# Sharp ground-state transition of the SSH polaron

**Student:** I have one carrier on a pentacene stack whose vibrations modulate the transfer integrals. I'm told its ground state jumps off zero momentum at a definite coupling. Why not a smooth crossover?

**Lecturer:** Let's fix the model first. The stack is a ring of $N\ge5$ sites, one orbital $|j\rangle$ and one vibration of energy $\Omega$ per molecule. I set $\hbar=1$, measure $k$ in units of the inverse spacing $1/a$, and take $N\to\infty$ at the end. With $X_j=b_j+b_j^\dagger$ and $A_j=|j\rangle\langle j+1|+|j+1\rangle\langle j|$,

$$H=-t\sum_jA_j+\Omega\sum_jb_j^\dagger b_j+g\sum_jA_j(X_{j+1}-X_j),\qquad \lambda=\frac{2g^2}{\Omega t}.$$

Here $t,g,\Omega>0$. The limit is $\Omega\to\infty$ at fixed $t$ and $\lambda$, so $g^2=\lambda\Omega t/2$ grows with $\Omega$. The claim is that the lowest energy at total momentum $k$ tends to

$$E_\infty(k)=-\frac{4g^2}{\Omega}-2t\cos k+\frac{2g^2}{\Omega}\cos2k=t\,(-2\lambda-2\cos k+\lambda\cos2k).$$

## First derivation: perturbation theory in momentum space

**Student:** Where does the momentum dependence of the coupling come from?

**Lecturer:** From the two directions of hopping. Let the carrier go from $k$ to $p=k+q$. The factor $A_j$ contributes $e^{ik}+e^{-ip}$, and the displacement difference contributes $e^{iq}-1$. Their product is

$$(e^{ik}+e^{-ip})(e^{i(p-k)}-1)=2i(\sin p-\sin k).$$

The vertex is therefore $2ig[\sin(k+q)-\sin k]/\sqrt N$, multiplying $b_q+b_{-q}^\dagger$.

At total momentum $k$ there is one state without phonons, with energy $\varepsilon_k=-2t\cos k$. The coupling changes the phonon number by one, so the first-order shift vanishes. The second-order shift is

$$E_2(k)=-\frac1N\sum_p\frac{4g^2(\sin p-\sin k)^2}{\Omega+\varepsilon_p-\varepsilon_k}.$$

Since $|\varepsilon_p-\varepsilon_k|\le4t$, the denominator divided by $\Omega$ tends to 1. The averages over $p$ are $\langle\sin p\rangle=0$ and $\langle\sin^2p\rangle=1/2$, so

$$E_2(k)\to-\frac{4g^2}{\Omega}\left(\frac12+\sin^2k\right)=-\frac{4g^2}{\Omega}+\frac{2g^2}{\Omega}\cos2k.$$

**Student:** But $g$ goes to infinity. You can't stop at second order in a coupling that diverges.

**Lecturer:** Count denominators. A term of order $2n$ has $2n$ vertices and $2n-1$ energy denominators. Every intermediate state contains a phonon, because the phonon-free state at this momentum is the starting state itself. Each denominator is thus at least $\Omega-4t$. Each phonon brings a factor $1/N$ and one free momentum sum, hence an average of a bounded function. The term scales as

$$\frac{g^{2n}}{\Omega^{2n-1}}=\left(\frac{\lambda t}{2}\right)^n\Omega^{1-n}.$$

For $n=1$ it stays finite; for each fixed $n\ge2$ it vanishes. Adding $\varepsilon_k$ to $E_2$ gives $E_\infty(k)$.

**Student:** "Each fixed $n$" doesn't control the sum of infinitely many terms.

**Lecturer:** Correct. This route assumes that the limit may be taken term by term. The second route doesn't expand in $g$.

## Second derivation: bounds in real space

**Lecturer:** Collect the coupling by molecule instead of by bond. It becomes $g\sum_jF_jX_j$ with

$$F_j=A_{j-1}-A_j=|j\rangle\langle u_j|+|u_j\rangle\langle j|,\qquad |u_j\rangle=|j-1\rangle-|j+1\rangle.$$

Each $F_j$ is Hermitian and commutes with the phonon operators. Completing the square with $B_j=b_j+gF_j/\Omega$ gives an identity:

$$H=H_{\rm eff}+\Omega\sum_jB_j^\dagger B_j,\qquad H_{\rm eff}=-t\sum_jA_j-\frac{g^2}{\Omega}\sum_jF_j^2.$$

Because $\langle j|u_j\rangle=0$ and $\langle u_j|u_j\rangle=2$, we have $F_j^2=2|j\rangle\langle j|+|u_j\rangle\langle u_j|$. Summing over the ring,

$$\sum_jF_j^2=4-\sum_j\big(|j-1\rangle\langle j+1|+|j+1\rangle\langle j-1|\big).$$

On a plane wave this equals $D(k)=4-2\cos2k$, which lies between 2 and 6. Hence $H_{\rm eff}$ has the eigenvalue $E_\infty(k)$ at carrier momentum $k$.

**Student:** The $F_j$ don't commute with each other, so you can't shift all the oscillators independently. Dropping the positive term is a cheat.

**Lecturer:** I don't claim that it vanishes. I use its sign for a lower bound and a trial state for an upper bound. Write $E(k)$ for the exact lowest energy at total momentum $k$.

**Upper bound.** Take the trial state

$$|\phi\rangle=\Big(1-\frac g\Omega\sum_jF_jb_j^\dagger\Big)|k\rangle|0\rangle.$$

Its squared norm is $1+\nu$, with $\nu=g^2D(k)/\Omega^2\le3\lambda t/\Omega$. In $\langle\phi|H|\phi\rangle$, the phonon energy contributes $+g^2D/\Omega$ and the coupling contributes $-2g^2D/\Omega$. The hopping energy of the one-phonon part contains $F_j\big(\sum_lA_l\big)F_j$. This operator is zero: $|j\rangle$ and $|u_j\rangle$ each have zero mean hopping energy, and the two neighbours of $j$ enter $|u_j\rangle$ with opposite signs. Therefore

$$E(k)\le\frac{E_\infty(k)}{1+\nu}\le E_\infty(k)+3\lambda(2+3\lambda)\frac{t^2}{\Omega},$$

where the last step uses $|E_\infty(k)|\le(2+3\lambda)t$.

**Lower bound.** Let $\psi$ be the normalised lowest state at total momentum $k$. The state $|k\rangle|0\rangle$ shows that $E(k)\le2t$, while $H_{\rm eff}\ge-(2+3\lambda)t$. The square identity then gives

$$\sum_j\|B_j\psi\|^2\le(4+3\lambda)\frac t\Omega.$$

Since $b_j=B_j-gF_j/\Omega$, the triangle inequality and $(x+y)^2\le2x^2+2y^2$ bound the mean phonon number:

$$n\le2(4+3\lambda)\frac t\Omega+2\cdot3\lambda\frac t\Omega=4(2+3\lambda)\frac t\Omega.$$

The probability $P$ of finding at least one phonon obeys $P\le n$.

**Student:** Why do you need that? You already have $H\ge H_{\rm eff}$.

**Lecturer:** Because $H_{\rm eff}$ sees the carrier's momentum, and $k$ is the total momentum. Phonons could carry the difference. Without phonons the two momenta coincide, so the phonon-free part of $\psi$ has weight $1-P$ and energy $E_\infty(k)$. As $H_{\rm eff}$ leaves the phonons unchanged, there are no cross terms with the rest. The spread between the largest and smallest eigenvalues of $H_{\rm eff}$ is at most $(4+2\lambda)t$, so

$$E(k)\ge\langle\psi|H_{\rm eff}|\psi\rangle\ge E_\infty(k)-8(2+3\lambda)(2+\lambda)\frac{t^2}{\Omega}.$$

Both bounds are independent of $N$ and hold for every allowed $k$. They close on $E_\infty(k)$ uniformly as $\Omega\to\infty$, which completes the second derivation of the band.

## From the band to the transition

**Student:** Fine, I accept the band. Where is the sharpness?

**Lecturer:** Differentiate:

$$E_\infty'(k)=2t\sin k\,(1-2\lambda\cos k).$$

For $\lambda\le1/2$ this is positive throughout $0<k<\pi$, so the minimum is at $k=0$. For $\lambda>1/2$ it is negative up to $k_{\rm gs}$ and positive beyond, where

$$\cos k_{\rm gs}=\frac1{2\lambda}.$$

The minimum has split into the pair $\pm k_{\rm gs}$.

The splitting of the minimum shows in the limiting band, plotted here as $[E_\infty(k)-E_\infty(0)]/t$ for $\lambda=1/4$, $1/2$ and $1$. Up to $\lambda=1/2$ the only minimum is at $k=0$, and its bottom is flatter at $\lambda=1/2$ than at $\lambda=1/4$. At $\lambda=1$ the point $k=0$ has become a local maximum between two minima at $\pm\pi/3$.

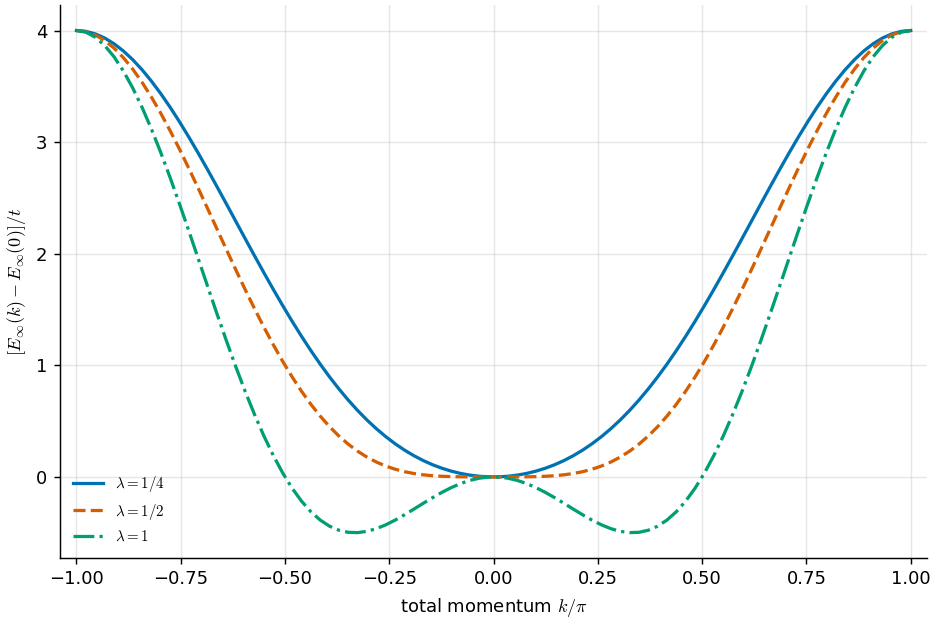

**Student:** So it doesn't jump. Near $\lambda=1/2$ the momentum starts from zero. I'd call that smooth.

**Lecturer:** It is continuous, but not smooth. Insert the minimum into the band:

$$\frac{E_{\rm gs}}t=\begin{cases}-2-\lambda,&\lambda\le1/2,\\[2pt]-3\lambda-\dfrac1{2\lambda},&\lambda\ge1/2.\end{cases}$$

At $\lambda=1/2$ the values agree and so do the first derivatives, both equal to $-1$. The second derivative is 0 below and $-1/\lambda^3$ above, so it jumps from 0 to $-8$. That is the sharp transition.

**Student:** And the mass?

**Lecturer:** With $m^*=\hbar^2/(a^2E_\infty'')$ evaluated at the minimum, and the bare mass $m_0=\hbar^2/(2ta^2)$,

$$\frac{m^*}{m_0}=\begin{cases}\dfrac1{1-2\lambda},&\lambda<1/2,\\[6pt]\dfrac{2\lambda}{4\lambda^2-1},&\lambda>1/2.\end{cases}$$

It diverges from both sides. At the transition the quadratic term is gone, and $E_\infty(k)-E_\infty(0)=tk^4/4$ to leading order in $k$.

**Student:** A divergent mass should mean that the carrier is trapped by its own distortion.

**Lecturer:** Not here. At $\lambda=1/2$ the band still rises by $4t$ from $k=0$ to $k=\pi$. What vanishes is the curvature at the minimum. The phonon-mediated hop over two molecules has amplitude $+g^2/\Omega$, opposite in sign to the direct amplitude $-t$. Its positive sign favours a phase difference of $\pi$ over two molecules, and this competes with the direct hop's preference for equal phases.

**Student:** Give me a case at finite $\Omega$. Limits are cheap.

**Lecturer:** Take assumed model parameters $t=$ 1 meV, $\Omega=$ 200 meV and $g=$ 12 meV. They define a model stack, not measured pentacene. Then $\lambda=$ 1.44, while the limiting formula puts the transition at $g_c=\sqrt{\Omega t}/2=$ 7.07 meV. The limiting band has its minima at $\pm$0.387 $\pi$, with $m^*/m_0=$ 0.395. These minima lie below $E_\infty(0)$ by

$$\Delta=t\left(2\lambda-2+\frac1{2\lambda}\right),$$

which is 1.23 meV.

Now compare the lower bound at $k=0$ with the upper bound at $k_{\rm gs}$. The exact ground state is away from $k=0$ if

$$\frac\Omega t>\frac t\Delta\,(2+3\lambda)\,[\,8(2+\lambda)+3\lambda\,].$$

The right side is 164, and the model has $\Omega/t=$ 200. So the nonzero ground-state momentum is proved for this finite $\Omega$.

## What each route assumes

**Student:** Then what exactly did each derivation assume?

**Lecturer:** Both assume one carrier, one orbital and one dispersionless vibration per molecule, coupling linear in the displacements, and $\Omega\to\infty$ at fixed $t$ and $\lambda$.

- **The perturbative route** also assumes that the limit can be taken term by term in the series. It gives the band through the second-order energy.
- **The bounding route** needs no series. It uses the positivity of $\sum_jB_j^\dagger B_j$, the variational principle and conservation of total momentum. It proves uniform convergence of the energies, so the minimising momenta converge to 0 for $\lambda\le1/2$ and to the set $\pm k_{\rm gs}$ for $\lambda>1/2$.

**Student:** Does convergence of the energies also give convergence of the mass?

**Lecturer:** No, uniform convergence of a function doesn't control its second derivative. The mass formula is the curvature of the limiting band: first $\Omega\to\infty$, then two derivatives in $k$. In that order, the divergence at $\lambda=1/2$ follows from either derivation.